How does the back gate shift the front threshold of a fully depleted dual-gate transistor?

QUESTION

I am working on the electrostatics of a dual-gate thin-film transistor. The stack has a 10 nm In₂O₃ film, a 10 nm HfO₂ front insulator and a 100 nm SiO₂ back insulator. The electron channel forms at the front surface, and the film behind it is depleted.

How does the front-gate threshold voltage V_T depend on the back-gate voltage V_BG? My first guess was a slope of −C_b/C_f, the ratio of the two insulator capacitances. Does the film itself enter, and does its doping matter? I would like a derivation that keeps the film charge, and a number for a back-gate step from −10 V to −20 V.

ANSWER

The slope is

dV_T/dV_BG = −(1/C_f) · C_s C_b/(C_s + C_b)

with the capacitances per area

C_f = ε_f/t_f,  C_s = ε_s/d,  C_b = ε_b/t_b.

Here t_f, d and t_b are the thicknesses of front insulator, film and back insulator, and ε_f, ε_s and ε_b are their permittivities, each including the factor ε₀. The depleted film acts as a dielectric in series with the back insulator. Its fixed charge moves V_T but leaves the slope unchanged. The derivation follows.

1. Premises and conventions

The x axis points from the front gate to the back gate. The film occupies 0 < x < d, the front insulator −t_f < x < 0, and the back insulator d < x < d + t_b. The electrostatic potential is φ(x), the field component along x is E = −dφ/dx, and q is the positive elementary charge.

(a) All quantities vary along x alone. The source is grounded and the drain voltage is taken in the limit of zero, so the electron Fermi level has one value throughout the film.

(b) The film holds a uniform density N > 0 of fixed positive charges, such as ionised donors. Up to threshold the film is fully depleted: the charge of electrons and holes is left out of Poisson's equation.

(c) The insulators hold no volume charge. Fixed charges per area σ_f and σ_b may sit at the front and back interfaces. They do not change with voltage.

(d) On the scale of φ, the front gate lies at V_FG − W_f and the back gate at V_BG − W_b. The constants W_f and W_b contain the work-function differences and any constant interface steps, so φ can be treated as continuous.

(e) The zero of φ is the potential at which the electron density would equal N. With Boltzmann statistics, the density at the front surface is then

n(0) = N exp(qφ_f/kT),  φ_f = φ(0).

Threshold is reached when n(0) has a chosen value n_T. At constant temperature this is the same as a chosen surface potential

φ_f = φ_T = (kT/q) ln(n_T/N).

V_T is the value of V_FG that produces φ_f = φ_T at a given V_BG.

2. Potential in the depleted film

By premise (b), Poisson's equation in the film reads

d²φ/dx² = −qN/ε_s.  (1)

Let E_0 be the field just inside the film at x = 0. Two integrations from the front surface give

φ(x) = φ_f − E_0 x − qN x²/(2ε_s).  (2)

The field grows along x because the charge is positive, and at the back of the film it is E_0 + qNd/ε_s.

Set x = d in (2) and call the back surface potential φ_b. Multiplying by ε_s/d = C_s and solving for the displacement at the front gives

ε_s E_0 = C_s(φ_f − φ_b) − qNd/2.  (3)

The first term is the displacement in a capacitor of thickness d. The second is the correction for the charge inside it.

3. Condition at the back gate

The back insulator holds no volume charge, so its field is uniform and equals (φ_b − V_BG + W_b)/t_b. Gauss's law at x = d says that ε times field on the insulator side exceeds ε times field on the film side by σ_b:

C_b(φ_b − V_BG + W_b) = ε_s E_0 + qNd + σ_b.  (4)

Insert (3) for ε_s E_0. Half of the film charge cancels:

C_b(φ_b − V_BG + W_b) = C_s(φ_f − φ_b) + qNd/2 + σ_b.  (5)

Collect the terms with φ_b:

φ_b = [C_s φ_f + C_b(V_BG − W_b) + qNd/2 + σ_b]/(C_s + C_b).  (6)

At fixed φ_f, the back surface potential follows the back gate with the weight C_b/(C_s + C_b).

Subtract (6) from φ_f:

φ_f − φ_b = [C_b(φ_f − V_BG + W_b) − qNd/2 − σ_b]/(C_s + C_b).  (7)

Put this into (3), and define the series capacitance and a constant charge per area:

C_sb = C_s C_b/(C_s + C_b),  (8)

K = qNd/2 + C_s(qNd/2 + σ_b)/(C_s + C_b).  (9)

The result is

ε_s E_0 = C_sb(φ_f − V_BG + W_b) − K.  (10)

All film and back-interface charge is contained in K, which does not depend on either gate voltage.

4. Condition at the front gate and the threshold voltage

The field in the front insulator is (V_FG − W_f − φ_f)/t_f. Gauss's law at x = 0 gives

ε_s E_0 − C_f(V_FG − W_f − φ_f) = σ_f.  (11)

At threshold φ_f = φ_T and V_FG = V_T. Solve (11) for V_T and insert (10):

V_T = W_f + φ_T + [C_sb(φ_T − V_BG + W_b) − K − σ_f]/C_f.  (12)

This is the full threshold voltage under the stated premises. It is linear in V_BG, and V_BG occurs in one term. Differentiation gives

dV_T/dV_BG = −C_sb/C_f = −(1/C_f) · C_s C_b/(C_s + C_b).  (13)

With the thicknesses written out,

dV_T/dV_BG = −(t_f/ε_f)/(d/ε_s + t_b/ε_b).  (14)

The sign follows from the balance of the gates. A more negative back gate draws field lines out of the front surface through the film. The front gate must supply these lines to keep φ_f at φ_T, so V_T rises.

5. Why the doping drops out of the slope

The slope survives for a fixed charge density ρ(x) of any shape. Compare two threshold states, one at V_BG and one at V_BG + ΔV_BG, with the same ρ(x), σ_f and σ_b. Let u(x) be the difference of their potentials.

Poisson's equation is linear, so the fixed charge cancels in the difference. Hence the displacement D = −ε du/dx has one value through the front insulator, the film and the back insulator.

Both states are at threshold, so u(0) = 0. Between the front surface and the back gate,

0 − ΔV_BG = D(d/ε_s + t_b/ε_b) = D/C_sb.

Between the front gate and the front surface,

ΔV_T − 0 = D t_f/ε_f = D/C_f.

Eliminating D gives ΔV_T = −(C_sb/C_f) ΔV_BG. This agrees with (13) and holds for finite steps as long as both states satisfy the premises.

6. Why the choice of threshold criterion drops out

Below threshold, φ_f is free. Equations (10) and (11) then give

φ_f = [C_f(V_FG − W_f) + C_sb(V_BG − W_b) + K + σ_f]/(C_f + C_sb).  (15)

The two gates control the front surface with the weights

∂φ_f/∂V_FG = C_f/(C_f + C_sb),
∂φ_f/∂V_BG = C_sb/(C_f + C_sb).

To hold φ_f constant, the changes must satisfy C_f ΔV_FG + C_sb ΔV_BG = 0. This is again the slope (13), and φ_T does not appear in it. A different density n_T shifts V_T by a constant and leaves its dependence on V_BG the same.

7. What happens to the guess −C_b/C_f

Write (13) as

dV_T/dV_BG = −(C_b/C_f) · C_s/(C_s + C_b).

The last factor is below one for a film of finite thickness. It tends to one when C_s/C_b grows without bound. The guess −C_b/C_f is thus the limit of a film whose thickness per permittivity, d/ε_s, vanishes beside t_b/ε_b.

In the opposite limit, C_b/C_s → ∞, the slope tends to −C_s/C_f. The back surface then follows the back gate volt for volt, and the film is the dielectric between that surface and the channel.

The depletion premise matters here. Suppose a conducting layer at the back surface held φ_b at a fixed value. Equations (3) and (11) would then give a V_T that contains φ_b but no V_BG, and the slope would be zero. The back gate reaches the front surface because φ_b is free to move.

8. Where the front surface is the first to conduct

The channel forms at the front if the potential is highest there. Equation (2) with N > 0 shows that φ falls from x = 0 onwards if E_0 > 0. With φ_f = φ_T in (10), this requires

V_BG < V_edge,  V_edge = W_b + φ_T − K/C_sb,  (16)

and (10) takes the compact form

ε_s E_0 = C_sb(V_edge − V_BG).  (17)

For V_BG > V_edge the field E_0 is negative, the potential rises from the front surface into the film, and the density n_T is reached first behind the front surface. The slope (13) is therefore used for V_BG < V_edge.

The electrons left out in premise (b) can be estimated from the same profile. For E_0 > 0, equation (2) gives φ(x) ≤ φ_T − E_0 x. The Boltzmann factor then assigns to the film an electron number per area

n_s < n_T ∫ exp(−qE_0 x/kT) dx = n_T kT/(qE_0),  (18)

with the integral running from 0 to ∞.

Now insert these electrons into Poisson's equation as a first correction. Take a sheet of charge −q n' per area at depth x, with φ_T and V_BG held fixed. It changes the displacement by δ in front of the sheet and by δ − q n' behind it. The total potential drop to the back gate must stay the same:

δ x/ε_s + (δ − q n') r = 0,  r = (d − x)/ε_s + t_b/ε_b.

Hence δ = q n' r/(r + x/ε_s), which lies between 0 and q n'. Summed over all sheets, the correction raises V_T by an amount between 0 and

ΔV_el = q n_T kT/(qE_0 C_f) = n_T kT/(E_0 C_f).  (19)

9. What this means for the drain current

Add one premise for the region above threshold: further electrons form a thin sheet at x = 0 with charge −Q_n per area, and φ_f stays at φ_T. The right-hand side of (11) becomes σ_f − Q_n, while (10) keeps its threshold value. Subtracting the threshold condition leaves

Q_n = C_f(V_FG − V_T).  (20)

For a channel of width Z, length L and constant mobility μ, the drain current to first order in the drain voltage V_D is

I_D = μ (Z/L) C_f (V_FG − V_T) V_D.  (21)

V_BG enters through V_T alone. Within this model, a change of the back-gate voltage moves the line I_D(V_FG) sideways by ΔV_T and keeps its slope.

10. Numerical illustration

Take a model stack with the thicknesses of the question. The relative permittivities are assumed: 9 for the film, 20 for the front insulator and 4 for the back insulator. The fixed charge density is assumed to be N = 10¹⁷ cm⁻³. Also assumed are W_f = W_b = 0, σ_f = σ_b = 0 and the criterion n_T = N, which means φ_T = 0. The temperature is 300 K. The results belong to this model and are not measured properties of the three oxides.

The capacitances per area are

C_f = 1770 nF/cm²
C_s = 797 nF/cm²
C_b = 35.4 nF/cm²
C_sb = 33.9 nF/cm²

Equation (13) gives

dV_T/dV_BG = −19.1 mV per volt.

The guess −C_b/C_f would give −20 mV per volt. The factor C_s/(C_s + C_b) between the two is 0.957.

The back-insulator thickness t_b is varied in the plot of the slope magnitude |dV_T/dV_BG|, with d = 10 nm, t_f = 10 nm and the permittivities held fixed. For a thick back insulator the guess C_b/C_f lies close to the full result. For a thin one the guess keeps growing, while the full result bends towards the limit C_s/C_f set by the film.

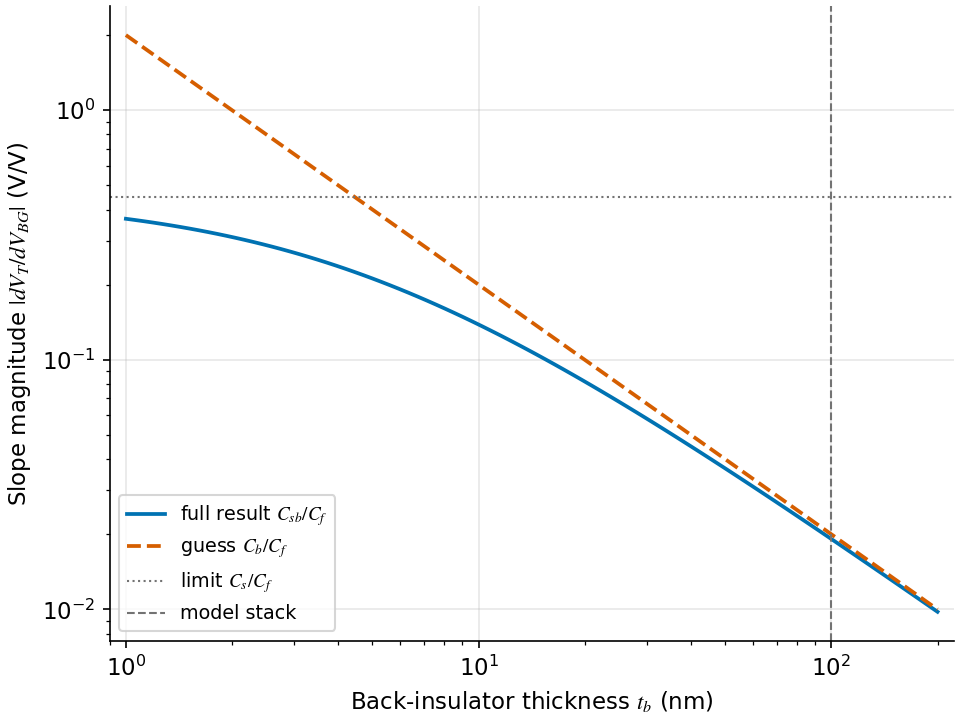

With the assumed zeros, (12) reduces to V_T = −(C_sb V_BG + K)/C_f, where K = (qNd/2)[1 + C_s/(C_s + C_b)]. The two thresholds are

V_T = 0.183 V at V_BG = −10 V
V_T = 0.374 V at V_BG = −20 V

Both back-gate voltages lie below V_edge = −0.462 V, so the front surface is the first to conduct in both states.

At V_BG = −10 V the surface field from (17) is E_0 = 0.406 MV/cm, and (19) bounds the electron correction to V_T by 0.576 mV. At V_BG = −20 V the field is larger and the bound is smaller. Since each threshold rises by an amount between zero and its bound, their difference changes by at most the larger bound. This is less than one hundredth of the threshold shift.

The back-gate step from −10 V to −20 V therefore raises the front threshold of the model transistor by

ΔV_T = 191 mV.